# Reading a gel dose from soluble samples

Exposing a negative-tone resist cross-links its polymer chains. At some dose, the gel dose, a molecule spanning the whole sample appears, and the developer can no longer dissolve everything. The model here joins randomly chosen units in pairs, with no loops in finite clusters. Both resists average 50 units per chain: in one all chains are equal, in the other lengths follow the broad "most probable" distribution. Every point lies below the gel dose.

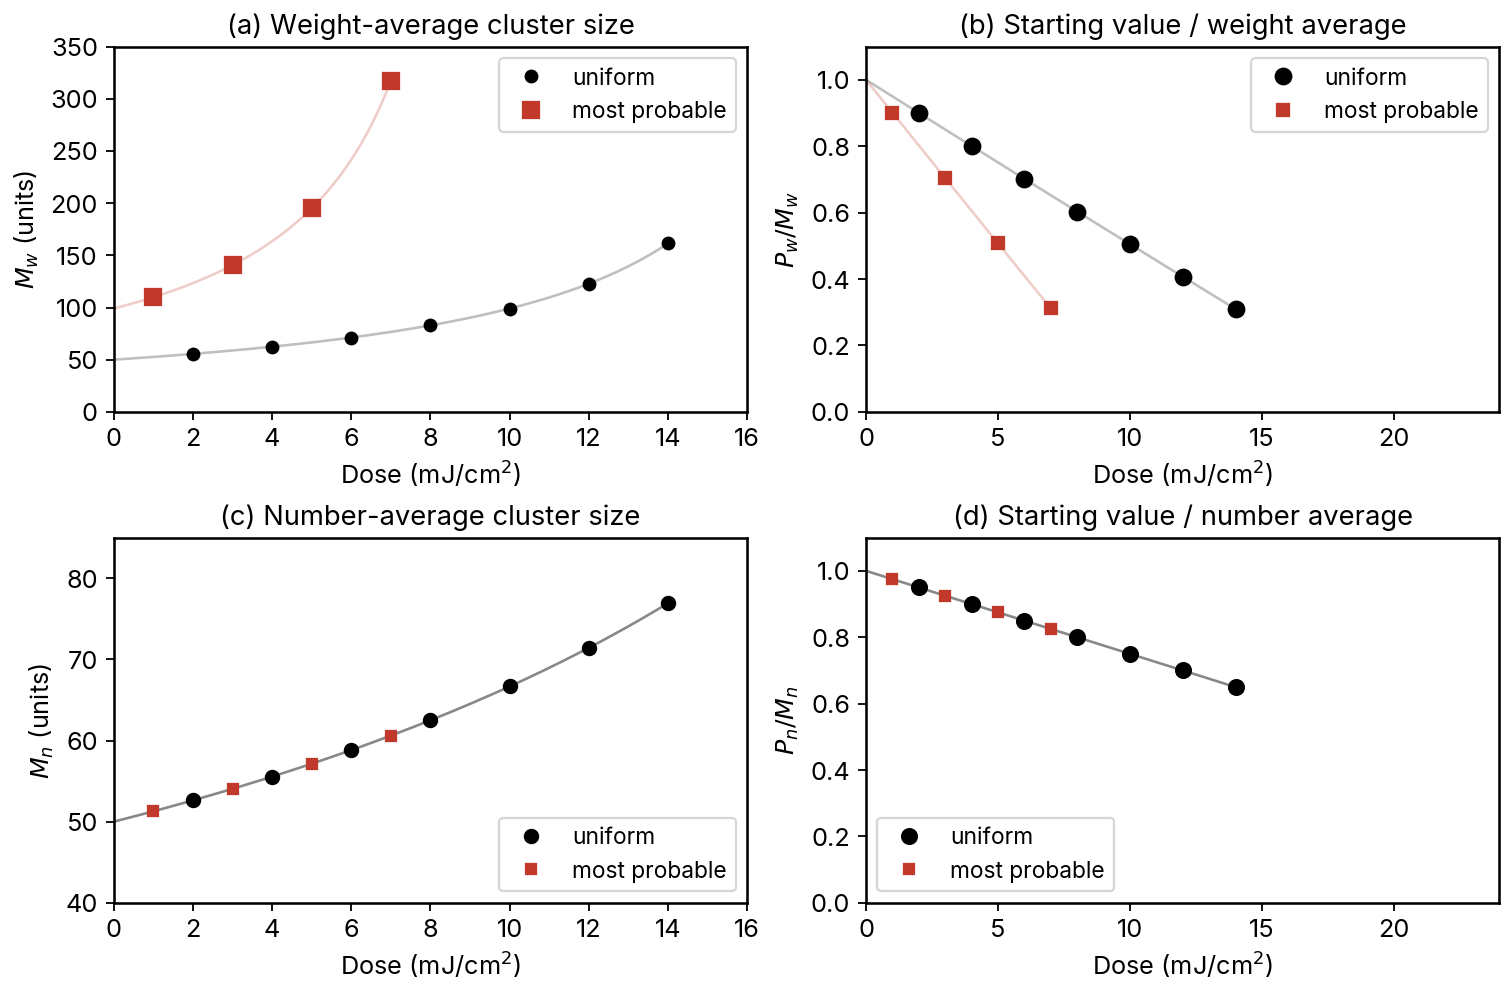

## Two ways to count

Count molecules first. Each cross-link turns two into one, whatever their lengths, so the number remaining falls linearly with dose. That number, relative to the start, is $P_n/M_n$ in (d), where $P_n$ and $M_n$ are the number-average sizes of chains and clusters. Both resists share one line.

Now pick a unit instead. Long chains own more units, so the chain you land on has the weight-average length $P_w$, the starting height of each curve in (a). Follow a link to the next chain: it offers on average $c$ onward links, with $c$ proportional to dose and to $P_w-1$. Successive generations add up as

$$1+c+c^2+\dots=\frac{1}{1-c}.$$

The weight-average cluster size $M_w$ therefore climbs ever more steeply, while $P_w/M_w\approx 1-c$ falls almost straight in (b). The broad resist starts at about twice the $P_w$, so its line is about twice as steep.

## Extend the lines

At $c=1$ each link leads, on average, to one more, and the gel appears. In (b) this is where a line reaches zero. The red one loses about 0.69 in 7 mJ/cm², so its gel dose is about $7/0.69\approx10$ mJ/cm². Lay a ruler along the black points to find the other.

Then look up the red resist's gel dose in (d). The line stands near 0.75: the average molecule contains only $1/0.75\approx1.3$ original chains when the gel appears. In a real film, loops would waste links and push the gel dose higher.